\section*{Comments on the oxygen-inhibition induction dose}

\paragraph{The statement.}
A sealed resist holds dissolved oxygen at the number density $c_0$. Light creates initiator radicals at the rate $R_i$ per volume, and each radical removes one oxygen molecule. Curing starts when the oxygen is gone. With the irradiance $I$ and $R_i=kI$, where $k$ is independent of $I$, the induction time and the induction dose are
\begin{equation}
t_*=\frac{c_0}{R_i},\qquad D_*=I\,t_*=\frac{c_0}{k}.
\label{eq:claim}
\end{equation}
The comments below supply the premises behind \eqref{eq:claim}, test it on a cell with two oxygen molecules, and follow what happens when a premise is dropped.

\paragraph{On ``each radical removes one oxygen molecule''.}
This is a counting premise. A photolysis releases one reactive radical. While oxygen is present, that radical is captured at once by one oxygen molecule. The product is inert: it neither starts a chain nor takes up more oxygen. No other reaction consumes oxygen or radicals. The initiator density is first held at its starting value $P_0$; its consumption is restored further below.

\paragraph{On ``$R_i$ is proportional to $I$''.}
Let a broadband mercury-lamp cure be modelled by two spectral bands $j=1,2$, with fixed shares $f_j$ of the irradiance, $f_1+f_2=1$. Here $I$ is the total irradiance inside the resist, taken as uniform through the film. Band $j$ carries the photon flux $f_jI\lambda_j/(hc)$, where $\lambda_j$ is the vacuum wavelength. An initiator molecule with absorption cross section $\sigma_j$ absorbs from this flux at the rate $\sigma_jf_jI\lambda_j/(hc)$. A fraction $\phi$ of the absorptions leads to photolysis; after the others the molecule returns unchanged. Hence
\begin{equation}
R_i=kI,\qquad k=\kappa P_0,\qquad
\kappa=\frac{\phi}{hc}\sum_{j=1}^{2}f_j\sigma_j\lambda_j .
\label{eq:k}
\end{equation}
The proportionality needs fixed $f_j$. ``Changing the intensity'' therefore means scaling the whole spectrum by one factor.

\paragraph{Numbers for the model resist.}
The initiator makes up 0.5 percent of the resist by mass. The assumed resist density is 1.1 g/cm$^3$ and the assumed initiator mass is 200 amu, so $P_0$ is 0.0166 nm$^{-3}$. The assumed oxygen density $c_0$ is 0.0006 nm$^{-3}$. The assumed band wavelengths are 365 nm and 405 nm, the assumed cross sections 0.01 \AA$^2$ and 0.002 \AA$^2$, the assumed share of the first band 0.6, and the assumed photolysis yield 0.5. Equation \eqref{eq:k} then gives $\kappa$ as 0.633 cm$^2$/J, and \eqref{eq:claim} gives
\begin{equation*}
D_*=\text{57.3 mJ/cm}^2 .
\end{equation*}
This dose belongs to the model with these parameters. In a film 100 nm thick, the initiator absorbs 0.017 percent of the first band in one pass, and less of the second, whose cross section is smaller. This is the change of irradiance that the uniform-film premise leaves out when the initiator is the sole absorber and reflections are absent.

\paragraph{On ``$I$'' when the lamp is not steady.}
Replace the clock by the accumulated dose
\begin{equation}
D(t)=\int_0^t I(t')\,dt' .
\end{equation}
While oxygen remains, its density obeys $dc/dt=-kI(t)$. Division by $dD/dt=I(t)$, at times when the lamp is on, gives
\begin{equation}
\frac{dc}{dD}=-k,\qquad c=c_0-kD .
\label{eq:line}
\end{equation}
The irradiance has dropped out before any solution is taken, so $D_*=c_0/k$ holds for a steady lamp and for a varying one. As a check, let the irradiance rise linearly, $I(t)=I_1t/\tau$, up to the time $\tau$. Setting the accumulated dose equal to $D_*$ gives
\begin{equation}
\frac{I_1t_r^2}{2\tau}=D_*,\qquad t_r=\sqrt{\frac{2\tau D_*}{I_1}},\qquad t_r\le\tau .
\end{equation}
For two steady exposures and a ramp with $\tau$ equal to 20 s, the model gives:

\begin{center}
\begin{tabular}{lll}
Irradiance (mW/cm$^2$) & Induction time (s) & Dose (mJ/cm$^2$)\\
\hline
10, steady & 5.73 & 57.3\\
50, steady & 1.15 & 57.3\\
ramp towards 10 & 15.1 & 57.3
\end{tabular}
\end{center}

\paragraph{The smallest cell that tests the counting.}
Equation \eqref{eq:line} treats oxygen as a continuous quantity. Take instead a closed cell of volume $V$ that holds two oxygen molecules, with $c_0V=2$. In the model resist this is a cube of edge 14.9 nm. One molecule would test a single capture; two also test whether successive captures add.

Photolyses are independent events with probability $kVI\,dt$ in the interval $dt$. Measure the dose by the expected number of radicals,
\begin{equation}
x=kVD .
\end{equation}
Let $p_n(x)$ be the probability that $n$ oxygen molecules remain. Each radical lowers $n$ by one until the cell is empty, so
\begin{equation}
\frac{dp_2}{dx}=-p_2,\qquad
\frac{dp_1}{dx}=p_2-p_1,\qquad
\frac{dp_0}{dx}=p_1,
\end{equation}
with $p_2(0)=1$ and $p_1(0)=p_0(0)=0$. The first equation gives $p_2=e^{-x}$. Inserting this in the second gives $d(e^{x}p_1)/dx=1$, and normalisation supplies the third probability:
\begin{equation}
p_2=e^{-x},\qquad p_1=x\,e^{-x},\qquad p_0=1-(1+x)\,e^{-x}.
\label{eq:p}
\end{equation}
These functions contain the dose but not the irradiance. The whole distribution of induction doses is thus independent of intensity, not merely its mean.

The last oxygen molecule disappears between $x$ and $x+dx$ with probability $p_1\,dx$. The mean induction dose follows as
\begin{equation}
\langle x_*\rangle=\int_0^\infty x\,p_1\,dx=\int_0^\infty x^2e^{-x}\,dx=2,
\qquad
\langle D_*\rangle=\frac{2}{kV}=\frac{c_0}{k}.
\label{eq:mean}
\end{equation}
Two molecules reproduce \eqref{eq:claim} exactly, as a mean.

\paragraph{Why the mean agrees although the oxygen curve does not.}
From \eqref{eq:p}, the mean number of molecules left is
\begin{equation}
\langle n\rangle=2p_2+p_1=(2+x)\,e^{-x},
\end{equation}
whereas \eqref{eq:line} predicts $2-x$ up to $x=2$. At $x=2$ the continuous law has no oxygen left, but the cell retains 0.541 molecules on average and is empty with probability 0.594. The discrepancy has one cause: a radical that arrives in an empty cell finds no oxygen to remove. For any starting number $N$, the mean therefore obeys
\begin{equation}
\frac{d\langle n\rangle}{dx}=-(1-p_0).
\end{equation}
The quantity $1-p_0(x)$ is the probability that the induction dose exceeds $x$, and its integral over all $x$ is the mean induction dose. Since $\langle n\rangle$ falls from $N$ to zero,
\begin{equation}
N=\int_0^\infty(1-p_0)\,dx=\langle x_*\rangle .
\label{eq:general}
\end{equation}
With $N=c_0V$ and $x=kVD$, this is $\langle D_*\rangle=c_0/k$ for every cell size. The average of the end dose obeys the simple law; the dose at which the average oxygen content vanishes does not.

\paragraph{From two molecules to the continuous law.}
The expected-radical intervals between successive captures are independent and exponentially distributed, each with mean 1 and variance 1. Their sum over $N$ captures has mean $N$ and variance $N$, so the relative standard deviation of the induction dose is
\begin{equation}
\frac{\Delta D_*}{\langle D_*\rangle}=\frac{1}{\sqrt N}.
\end{equation}
It is 70.7 percent for two molecules. A closed cube of assumed edge 100 nm holds 600 molecules, and its spread is 4.08 percent.

The fraction of oxygen left at $x=N$ shrinks as well. The number of radicals that have arrived is then Poisson distributed with mean $N$, and the mean number of molecules left is
\begin{equation}
\sum_{j=0}^{N-1}(N-j)\frac{N^je^{-N}}{j!}
=\frac{N^Ne^{-N}}{(N-1)!}.
\label{eq:left}
\end{equation}
To see this, put $a_j=N^{j+1}/j!$ and $a_{-1}=0$. The summand is $e^{-N}(a_j-a_{j-1})$, and the sum telescopes to $e^{-N}a_{N-1}$. Division by $N$ gives the fraction left, $N^Ne^{-N}/N!$, which tends to $1/\sqrt{2\pi N}$ by Stirling's formula and so to zero for large $N$. It is 27.1 percent for the two-molecule cell and 1.63 percent for the larger cube. Both measures of discreteness vanish as $N$ grows, and \eqref{eq:line} is recovered.

\paragraph{On ``curing starts''.}
The end of inhibition and the first chain are different events in a small cell. The second radical removes the last oxygen molecule; the third starts a chain. The mean dose to the third radical is $3/(kV)=\tfrac32D_*$. For $N$ molecules the factor is $(N+1)/N$, which tends to 1. Equation \eqref{eq:claim} refers to the disappearance of the oxygen.

\paragraph{If the initiator is used up.}
Let each photolysis destroy the initiator molecule that supplied the radical. In the continuous description the initiator density $P$ and the oxygen density obey
\begin{equation}
\frac{dP}{dD}=-\kappa P,\qquad \frac{dc}{dD}=-\kappa P .
\end{equation}
Thus $P=P_0e^{-\kappa D}$ and $c=c_0-P_0(1-e^{-\kappa D})$. For $c_0<P_0$ the oxygen vanishes at
\begin{equation}
D_{\mathrm{dep}}=\frac{1}{\kappa}\ln\frac{P_0}{P_0-c_0}.
\end{equation}
This dose is also independent of intensity, although $R_i$ now falls during a steady exposure and $t=c_0/R_i$ with the initial rate no longer holds. In the model resist it is 58.3 mJ/cm$^2$, which exceeds $D_*$ by 1.9 percent. For $c_0\ge P_0$ the initiator cannot remove all the oxygen at any finite dose.

\paragraph{If the spectrum changes.}
Suppose a filter passes the first band alone, and count the dose behind the filter. Then $f_1=1$, and the induction dose becomes 39.4 mJ/cm$^2$ instead of 57.3 mJ/cm$^2$. Equal irradiances with different spectra need not produce equal radical rates. The independence in \eqref{eq:claim} concerns the scale of the spectrum, not its shape.

\paragraph{On ``sealed''.}
Let oxygen enter uniformly at the constant rate $s$ per volume, with the initiator density again held at $P_0$. Under steady light $dc/dt=s-kI$, and the oxygen vanishes at a finite time if $kI>s$. The induction dose is then
\begin{equation}
D_{\mathrm{open}}=\frac{c_0I}{kI-s}
=\frac{D_*}{1-s/(kI)} .
\end{equation}
Now the irradiance remains in the answer: a weaker lamp gives the inflow more time. With an assumed inflow $s=bc_0$ and $b$ equal to 0.03 s$^{-1}$, the dose is 69.1 mJ/cm$^2$ at 10 mW/cm$^2$ and 59.3 mJ/cm$^2$ at 50 mW/cm$^2$. Setting $s=0$ restores the common value $D_*$. Sealing removes the second clock from the problem, and the dose is then the one variable that advances the reaction.

How does the induction dose depend on the irradiance when the resist is not sealed? The plot shows $D_{\mathrm{open}}$ against $I$ under steady light for the model resist, with the initiator density held at $P_0$, for $b$ equal to 0.03 s$^{-1}$, for a third of that inflow and for none. The sealed resist gives a horizontal line at $D_*$, whereas with inflow the dose climbs as the lamp is weakened, more steeply for the larger inflow, and approaches $D_*$ under strong light.

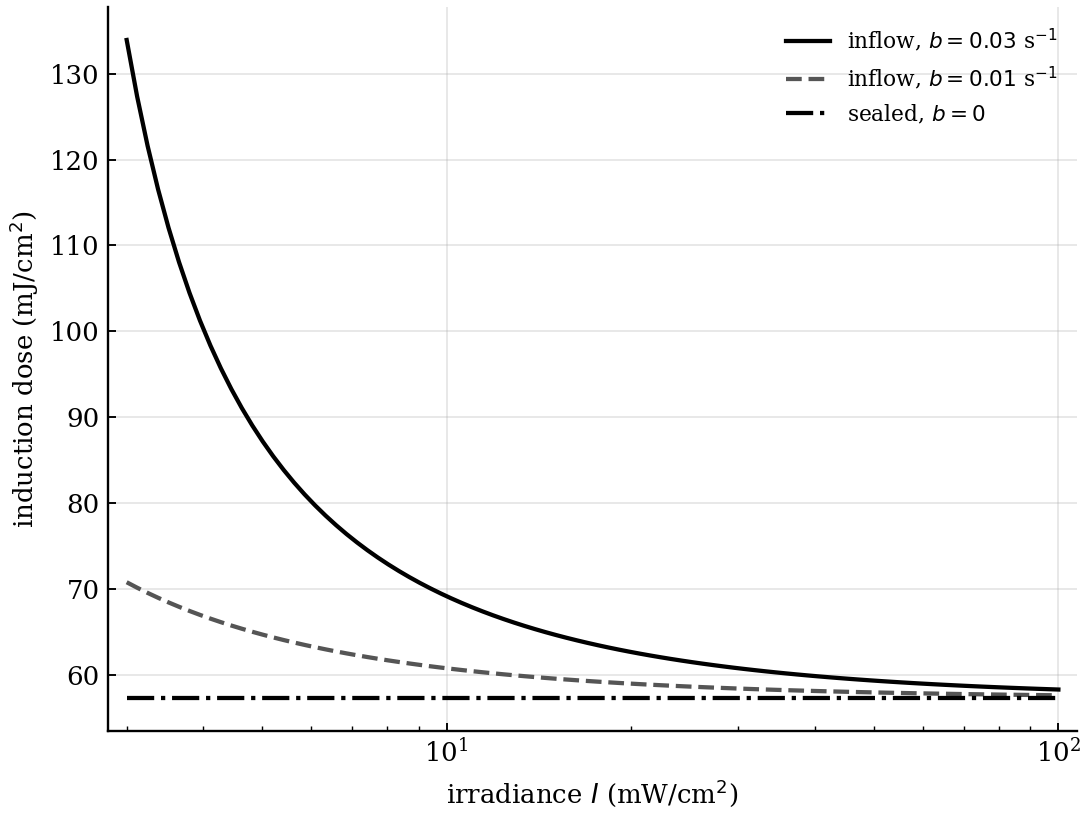

